\section*{Rae's self-exchange correction and the effective electron number of an ion pair}

\subsection*{Statement}

Formulas are in Hartree atomic units. Let $N$ electrons occupy $N/2$ plane waves, two to each, in a periodic volume $V$, with density $\rho=N/V$ and Fermi wave number $k_F=(3\pi^2\rho)^{1/3}$. Two premises define the model. First, sums over occupied wave vectors are replaced by integrals over the Fermi sphere. Second, the self-exchange terms, which pair an orbital with itself, are represented by an equal fraction of the closest pairs of wave vectors, and these pairs are removed. The remaining exchange energy is the Dirac energy $E_D$ times a factor $g$:
\begin{equation}\label{eq:dirac}
E_x=g\,E_D,\qquad E_D=-\frac34\left(\frac{3}{\pi}\right)^{1/3}\rho^{4/3}\,V,
\end{equation}
\begin{equation}\label{eq:g}
g=1-\frac83 d+2d^2-\frac13 d^4=\frac13(1-d)^3(3+d).
\end{equation}
Here $2k_Fd$ is the largest separation of a removed pair, and $d$ is the root in $0<d\le1$ of
\begin{equation}\label{eq:d}
d^3\left(1-\frac98 d+\frac14 d^3\right)=\frac{1}{4N}.
\end{equation}
Extended to real $N\ge2$, these equations have three properties.

(i) The factor $g$ is zero at $N=2$ and rises strictly towards 1, so each value $0\le g<1$ belongs to one $N$.

(ii) For large $N$,
\begin{equation}\label{eq:large}
1-g=\frac83(4N)^{-1/3}-(4N)^{-2/3}+O(N^{-1}).
\end{equation}

(iii) The inverse function $N(g)$ has the slope
\begin{equation}\label{eq:slope}
\frac{dN}{dg}=\frac92N^2d^2 .
\end{equation}

\subsection*{Proof}

The exchange energy of a closed-shell determinant is minus the sum of the exchange integrals over all ordered pairs of occupied spatial orbitals, the two spins cancelling the factor $1/2$ for double counting. There are $(N/2)^2$ such pairs. Of these, $N/2$ pair an orbital with itself, which is the fraction $2/N$. For plane waves whose wave vectors differ by $\mathbf q\ne0$, the exchange integral is $4\pi/(Vq^2)$.

Put $x=q/(2k_F)$, so that $0\le x\le1$. The number of pairs with difference $\mathbf q$ is proportional to the volume shared by the Fermi sphere and its copy displaced by $\mathbf q$. This volume consists of two caps:
\begin{equation}
2\int_{k_Fx}^{k_F}\pi(k_F^2-z^2)\,dz=\Omega\,w(x),\qquad
w(x)=1-\frac32x+\frac12x^3,
\end{equation}
with $\Omega=4\pi k_F^3/3$. The fraction of pairs in the shell from $q$ to $q+dq$ is $4\pi q^2\,dq\,\Omega w/\Omega^2=p(x)\,dx$, where $p(x)=24x^2w(x)$. The fraction with $x<d$ is therefore
\begin{equation}\label{eq:P}
P(d)=\int_0^d p(x)\,dx=8d^3-9d^4+2d^6 .
\end{equation}
Setting $P=2/N$ gives \eqref{eq:d}. The pairs that remain contribute
\begin{equation}
E_x=-\left(\frac N2\right)^2\frac{4\pi}{V}\int_d^1\frac{p(x)}{4k_F^2x^2}\,dx
=-\frac{6\pi N\rho}{k_F^2}\int_d^1 w(x)\,dx .
\end{equation}
The last integral equals $\frac38-d+\frac34d^2-\frac18d^4$. At $d=0$ it is $3/8$, and the energy is $-3Nk_F/(4\pi)$, which is $E_D$. Dividing the integral by $3/8$ gives \eqref{eq:g}.

For (i), note that $w=\frac12(1-x)^2(2+x)$ is positive for $0\le x<1$, and that
\begin{equation}\label{eq:derivs}
P'(d)=24d^2w(d),\qquad g'(d)=-\frac83w(d).
\end{equation}
As $d$ goes from 0 to 1, $P$ thus rises strictly from 0 to 1 while $g$ falls strictly from 1 to 0. At $N=2$ all pairs are removed: $P=1$, $d=1$ and $g=0$.

For (ii), put $t=(4N)^{-1/3}$. The cube root of \eqref{eq:d} is $t=d-\frac38d^2+O(d^3)$, so $d=t+\frac38t^2+O(t^3)$. Insertion in \eqref{eq:g} gives $1-g=\frac83t-t^2+O(t^3)$.

For (iii), the ratio of the derivatives \eqref{eq:derivs} is $dP/dg=-9d^2$. With $N=2/P$ this yields \eqref{eq:slope}.

\subsection*{Inverse problem: Cs$^+\cdots$I$^-$}

Model the ion pair at separation $R$ by the sum of two frozen closed-shell densities $\rho_A$ and $\rho_B$. Applied locally, the Dirac energy contributes to the interaction the amount
\begin{equation}
X(R)=-\frac34\left(\frac3\pi\right)^{1/3}\int\left[(\rho_A+\rho_B)^{4/3}-\rho_A^{4/3}-\rho_B^{4/3}\right]d^3r .
\end{equation}
The further premise is that the corrected contribution is $g(N)X(R)$, with a single effective electron number $N$ for all three terms and all separations.

The table lists $m=6$ values $X_i$, together with exchange contributions $Y_i$ such as an orbital calculation free of self-exchange would supply. The values are made for this exercise and rounded as data are; what follows from them describes the model and is no property of real caesium iodide.

\begin{center}
\begin{tabular}{ccc}
$R$ (\AA) & $X_i$ (meV) & $Y_i$ (meV)\\
\hline
3.2 & $-1450$ & $-583$\\
3.5 & $-880$ & $-355$\\
3.8 & $-525$ & $-204$\\
4.1 & $-310$ & $-121$\\
4.4 & $-181$ & $-61$\\
4.7 & $-105$ & $-38$
\end{tabular}
\end{center}

Each $Y_i$ carries an error $e_i$ of standard deviation $\sigma=4$ meV. All $Y_i$ share an unknown offset $b$, the error of the reference energy of the separated ions. The tabulated $X_i$ are the true values times a common factor $1+\eta$, where $\eta$ has standard deviation $s=2$\,\%. The $e_i$ and $\eta$ are independent and have zero mean. Thus
\begin{equation}\label{eq:model}
Y_i=\frac{g\,X_i}{1+\eta}+b+e_i .
\end{equation}
The task is to find $N$ and $b$ with their uncertainties.

\subsection*{Solution}

Let a bar denote the mean over the table, and put $u_i=X_i-\bar X$ and $S=\sum u_i^2$. Minimising $\sum(Y_i-gX_i-b)^2$ gives the estimates
\begin{equation}\label{eq:fit}
\hat g=\frac1S\sum_i u_iY_i,\qquad \hat b=\bar Y-\hat g\bar X .
\end{equation}
The data have $\bar X=-575.2$ meV, $\bar Y=-227.0$ meV and $\sqrt S=1143.5$ meV, whence $\hat g=0.4084$ and $\hat b=7.9$ meV. The sum of squared residuals divided by $\sigma^2$ is $\chi^2=3.7$, against the expectation $m-2=4$ under \eqref{eq:model}. The data are therefore consistent with a factor independent of $R$.

By (i) the inversion is unique. Equation \eqref{eq:g} gives $\hat d=0.2798$, and \eqref{eq:P} gives $\hat N=2/P(\hat d)=16.5$. Removing the closest 12\,\% of the pairs removes 59\,\% of the Dirac exchange.

\subsection*{Propagation of the errors}

Insert \eqref{eq:model} in \eqref{eq:fit} and use $\sum u_i=0$ and $\sum u_iX_i=S$:
\begin{equation}
\hat g=\frac{g}{1+\eta}+\frac1S\sum_iu_ie_i,\qquad
\hat b=b+\bar e-\frac{\bar X}{S}\sum_iu_ie_i .
\end{equation}
The scale error drops out of $\hat b$. The sum $\sum u_ie_i$ has variance $\sigma^2S$, and it is uncorrelated with $\bar e$ because $\sum u_i=0$. To first order in $\eta$,
\begin{equation}\label{eq:var}
\sigma_g^2=\frac{\sigma^2}{S}+g^2s^2,\qquad
\sigma_b^2=\sigma^2\left(\frac1m+\frac{\bar X^2}{S}\right).
\end{equation}
At $g=\hat g$ the scatter contributes $\sigma/\sqrt S=0.0035$ and the scale contributes $\hat gs=0.0082$, which combine to $\sigma_g=0.0089$.

To first order in the error of $g$, equation \eqref{eq:slope} carries this into
\begin{equation}\label{eq:amp}
\frac{\sigma_N}{N}=K\,\frac{\sigma_g}{g},\qquad
K=\frac92\,gNd^2=\frac{9g}{d\,(8-9d+2d^3)} .
\end{equation}
For large $N$, where $1-g$ tends to $8d/3$, the amplification $K$ approaches $3/(1-g)$ and by \eqref{eq:large} grows as $N^{1/3}$. Here $K=2.38$, so a relative error of 2.2\,\% in $g$ becomes 5.2\,\% in $N$. The inferred parameters are
\begin{equation}
N=16.5\pm0.9,\qquad b=(7.9\pm2.6)\ \mathrm{meV}.
\end{equation}
Inverting $\hat g\pm\sigma_g$ without linearisation gives the interval from 15.70 to 17.41. Since $N(g)$ is monotonic, this interval contains the true $N$ with the same probability as $\hat g\pm\sigma_g$ contains the true $g$. Further separations would increase $S$ and leave the scale term of \eqref{eq:var} unchanged, so at this $\hat g$ they cannot bring $\sigma_N/N$ below $Ks=4.8$\,\%.

Two ways of counting electrons can now be tested, each with $\sigma_g$ evaluated at its own $g$. The atomic numbers 55 and 53 give the pair $N=108$ electrons in all, for which $g=0.666$; this lies 19 standard deviations above $\hat g$. An assumed count of 8 outer electrons per ion gives $N=16$ and $g=0.403$, which lies 0.6 standard deviations below $\hat g$. Under the premises of the model, the exercise data reject the count of all electrons and agree with the count of outer electrons.

The factor $g$ is plotted against $N$ on a logarithmic axis, together with the expansion \eqref{eq:large}, which lies slightly below it and departs visibly only at small $N$. The full curve rises slowly from zero at $N=2$ and meets the fitted value $\hat g=0.408$ at $N=16.5$, next to the count of 16 outer electrons. At the count of all 108 electrons it has reached $g=0.666$, well above $\hat g$ but still far from the Dirac limit $g=1$.

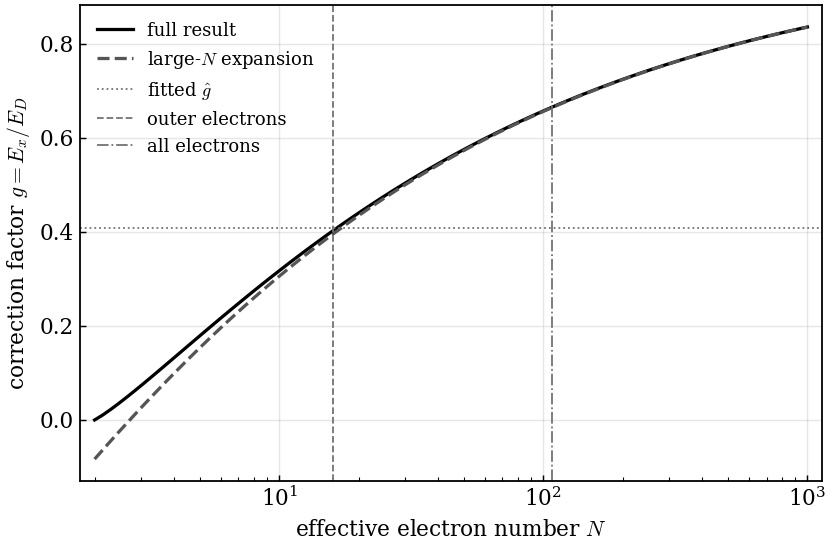

